## Speed gain of a skyrmion guided by a track edge

A magnetic film of thickness $t$ lies in the $xy$ plane, with the track along $x$. Its magnetization is $M_s\mathbf m$, where $\mathbf m$ is a unit vector that does not vary through the thickness. The dynamics follow the Landau–Lifshitz–Gilbert equation

$$\partial_t\mathbf m=-\gamma\,\mathbf m\times\mathbf B+\alpha\,\mathbf m\times\partial_t\mathbf m,\qquad \mathbf B=-\frac{1}{M_s}\frac{\delta E}{\delta\mathbf m},\qquad \gamma>0 .$$

The skyrmion is treated as rigid: $\mathbf m(\mathbf r,t)=\mathbf m_0(\mathbf r-\mathbf X(t))$, with velocity $\mathbf v=\dot{\mathbf X}$. The force on it is $F_i=-\partial E/\partial X_i$.

### Problem 1: Force balance

Project the equation of motion on rigid translations and find the relation between $\mathbf F$ and $\mathbf v$.

**Solution.** Take the cross product of $\mathbf m$ with the equation of motion. Since $\mathbf m\cdot\partial_t\mathbf m=0$, the part of $\mathbf B$ perpendicular to $\mathbf m$ obeys

$$\gamma\mathbf B_\perp=\mathbf m\times\partial_t\mathbf m+\alpha\,\partial_t\mathbf m .$$

Rigid motion gives $\partial_t\mathbf m=-\sum_j v_j\,\partial_j\mathbf m$. A shift of the texture changes the energy by

$$\frac{\partial E}{\partial X_i}=-\int\frac{\delta E}{\delta\mathbf m}\cdot\partial_i\mathbf m\,dV,\qquad\text{so}\qquad F_i=-M_s\int\mathbf B\cdot\partial_i\mathbf m\,dV .$$

The vector $\partial_i\mathbf m$ is perpendicular to $\mathbf m$, so $\mathbf B_\perp$ may replace $\mathbf B$. Define

$$4\pi Q=\int\mathbf m\cdot(\partial_x\mathbf m\times\partial_y\mathbf m)\,dx\,dy,\qquad D_{ij}=\int\partial_i\mathbf m\cdot\partial_j\mathbf m\,dx\,dy .$$

For a texture with $D_{ij}=D\,\delta_{ij}$, substitution yields

$$\Gamma v_x-Gv_y=F_x,\qquad Gv_x+\Gamma v_y=F_y,$$

$$G=\frac{4\pi Q M_s t}{\gamma},\qquad \Gamma=\frac{\alpha D M_s t}{\gamma}.$$

Here $G$ is the gyrocoupling and $\Gamma$ the viscous drag coefficient. The gyroscopic terms drop out of $\mathbf F\cdot\mathbf v=\Gamma v^2$, so they do no work.

### Problem 2: Coefficients of a circular skyrmion

In polar coordinates $(r,\varphi)$ about the centre, let

$$\mathbf m=(\sin\theta\cos\varphi,\ \sin\theta\sin\varphi,\ \cos\theta),\qquad \theta(r)=2\arctan\frac{\sinh(R/w)}{\sinh(r/w)} .$$

This assumed profile has $\theta(0)=\pi$, $\theta(R)=\pi/2$ and $\theta(\infty)=0$. The length $w$ sets the wall width. Find $Q$ and $D$, and confirm that $D_{ij}$ is isotropic.

**Solution.** The topological density is $\mathbf m\cdot(\partial_x\mathbf m\times\partial_y\mathbf m)=\theta'\sin\theta/r$. Therefore

$$Q=\frac12\int_0^\infty\theta'\sin\theta\,dr=\frac12\bigl[-\cos\theta\bigr]_{r=0}^{r=\infty}=-1 .$$

For the drag,

$$(\partial_x\mathbf m)^2=\theta'^2\cos^2\varphi+\frac{\sin^2\theta}{r^2}\sin^2\varphi,$$

$$\partial_x\mathbf m\cdot\partial_y\mathbf m=\Bigl(\theta'^2-\frac{\sin^2\theta}{r^2}\Bigr)\sin\varphi\cos\varphi .$$

The second expression integrates to zero over $\varphi$. In the first, $\cos^2\varphi$ and $\sin^2\varphi$ each integrate to $\pi$. The $yy$ component has these two factors exchanged and gives the same value. Hence $D_{ij}=D\,\delta_{ij}$ with

$$D=\pi\int_0^\infty\Bigl(\theta'^2+\frac{\sin^2\theta}{r^2}\Bigr)r\,dr .$$

Since $Q=-1$, the gyrocoupling is negative: $G=-|G|$ with $|G|=4\pi M_st/\gamma$.

### Problem 3: The free skyrmion

A constant force $F>0$ acts along $+x$, and no other force acts. Find the velocity.

**Solution.** With $F_y=0$, the second balance equation gives $v_y=(|G|/\Gamma)v_x$. The first then gives

$$v_x^{\rm free}=\frac{\Gamma F}{\Gamma^2+G^2},\qquad v_y^{\rm free}=\frac{|G|F}{\Gamma^2+G^2}.$$

The skyrmion drifts toward $+y$ as it advances. Its total speed is $F/\sqrt{\Gamma^2+G^2}$.

### Problem 4: The guided skyrmion

A frictionless edge now supplies a force purely along $y$, of the size that makes $v_y=0$. The force $F$ along the track and the skyrmion profile are unchanged. Find the speed gain.

**Solution.** With $v_y=0$ the first balance equation reduces to $\Gamma v_x=F$, so

$$v^{\rm edge}=\frac{F}{\Gamma},\qquad \boxed{\frac{v^{\rm edge}}{v_x^{\rm free}}=1+\Bigl(\frac{G}{\Gamma}\Bigr)^2}$$

The second equation fixes the edge force, $F_y=Gv_x=-|G|F/\Gamma$, which points away from the edge on the $+y$ side.

The boxed factor compares velocities along the track. The ratio of total speeds is its square root, $\sqrt{1+(G/\Gamma)^2}$, because the free skyrmion also moves sideways.

The edge force does no work, since it is perpendicular to the motion. The added power comes from $F$: it delivers $Fv_x$, which grows by the boxed factor, as does the dissipation $\Gamma v^2$.

### Problem 5: A high-anisotropy rim as the edge

The film has anisotropy energy density $K(1-m_z^2)$. In a rim $y>y_0$ the constant is raised from $K$ to $K+\Delta K$, with $\Delta K>0$. The rim has the same $M_s$, $t$ and $\alpha$ as the track and is wide enough to contain the tail of the profile. Find the force it exerts, and decide when it holds the skyrmion with the circle $r=R$ outside the rim.

**Solution.** Let the centre be at height $Y$, a distance $b=y_0-Y$ from the rim. The extra energy is

$$U(Y)=t\,\Delta K\int_{y>y_0}\sin^2\theta\,dx\,dy .$$

It does not depend on the position along $x$, so the rim is frictionless. Moving the skyrmion toward the rim raises $U$, and the force is $F_y=-N(b)$ with

$$N(b)=\frac{dU}{dY}=t\,\Delta K\int_{-\infty}^{\infty}\sin^2\theta\bigl(\sqrt{x^2+b^2}\bigr)\,dx .$$

Solving the two balance equations with this force gives

$$v_x=\frac{\Gamma F+|G|N}{\Gamma^2+G^2},\qquad v_y=\frac{|G|F-\Gamma N}{\Gamma^2+G^2}.$$

For $r>R$ the angle $\theta$ falls from $\pi/2$ to 0, so $\sin^2\theta$ decreases with $r$. Hence $N(b)$ decreases steadily for $b\ge R$ and tends to zero far from the rim. If

$$\frac{|G|F}{\Gamma}<N(R),$$

there is one distance $b^*>R$ at which $N(b^*)=|G|F/\Gamma$. Farther out $v_y>0$, and between $R$ and $b^*$ $v_y<0$. A skyrmion that starts at $b>R$ therefore settles at $b^*$, where $v_x=F/\Gamma$, the guided speed of Problem 4.

In terms of speed, the condition reads $v^{\rm edge}<N(R)/|G|$. This bound does not contain the damping.

### Problem 6: A Co/Ni multilayer track

Apply the results to a model Co/Ni multilayer track with a high-anisotropy rim. All its parameters are assumed:

| Assumed parameter | Value |
|---|---|
| Magnetization $M_s$ | 7 × 10⁵ A/m |
| Magnetic thickness $t$ | 2 nm |
| Skyrmion radius $R$ | 15 nm |
| Wall parameter $w$ | 5 nm |
| Damping $\alpha$ | 0.1 |
| $g$ factor, with $\gamma=g\mu_B/\hbar$ | 2 |
| Rim anisotropy step $\Delta K$ | 2 × 10⁵ J/m³ |
| Driving force $F$ | 5 × 10⁻¹³ N |

Find the speed gain and check that the rim holds the skyrmion.

**Solution.** The integral of Problem 2 gives $D=$ 21.4. The coefficients are $|G|=$ 1.00 × 10⁻¹³ kg/s and $\Gamma=$ 1.70 × 10⁻¹⁴ kg/s. Their ratio,

$$\frac{|G|}{\Gamma}=\frac{4\pi}{\alpha D},$$

equals 5.88; the magnetization, thickness and $\gamma$ cancel from it.

| Quantity | Free | Held by the rim |
|---|---|---|
| Velocity along the track (m/s) | 0.827 | 29.4 |
| Velocity across the track (m/s) | 4.86 | 0 |

The gain along the track is $1+(G/\Gamma)^2=$ 35.5, while the total speed grows by a factor of 5.96.

To hold the skyrmion, the rim must supply $|G|F/\Gamma=$ 2.94 × 10⁻¹² N. At $b=R$ it supplies $N(R)=$ 1.02 × 10⁻¹¹ N, which is larger, so the condition of Problem 5 is met. Solving $N(b^*)=|G|F/\Gamma$ places the centre 20.4 nm from the rim.

How does the skyrmion's velocity change as it approaches the rim? The plot shows both components against the distance $b$, with the driving force held at 5 × 10⁻¹³ N and the other parameters as in the table of assumed values. Closer to the rim $v_x$ rises from near its free value, while $v_y$ falls and changes sign at $b^*$, where $v_x$ equals the guided speed $F/\Gamma$.

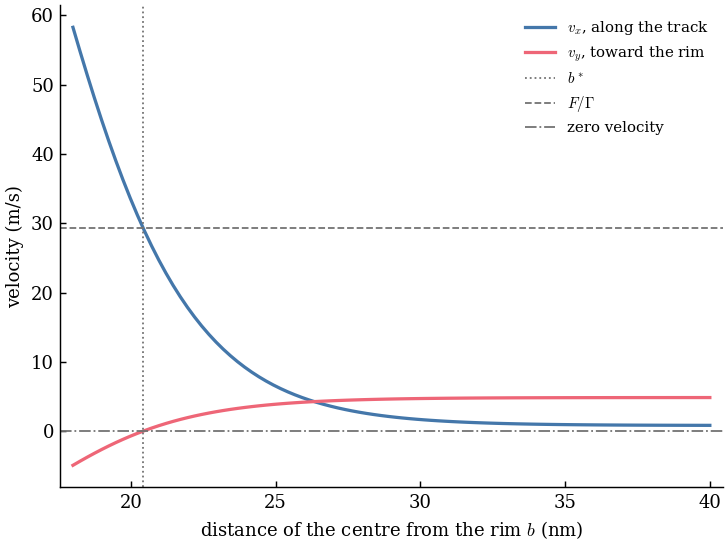

With the same rim and profile, the circle $r=R$ stays outside the rim for guided speeds below $N(R)/|G|=$ 102 m/s. The corresponding limit on the driving force is $\Gamma N(R)/|G|=$ 1.74 × 10⁻¹² N.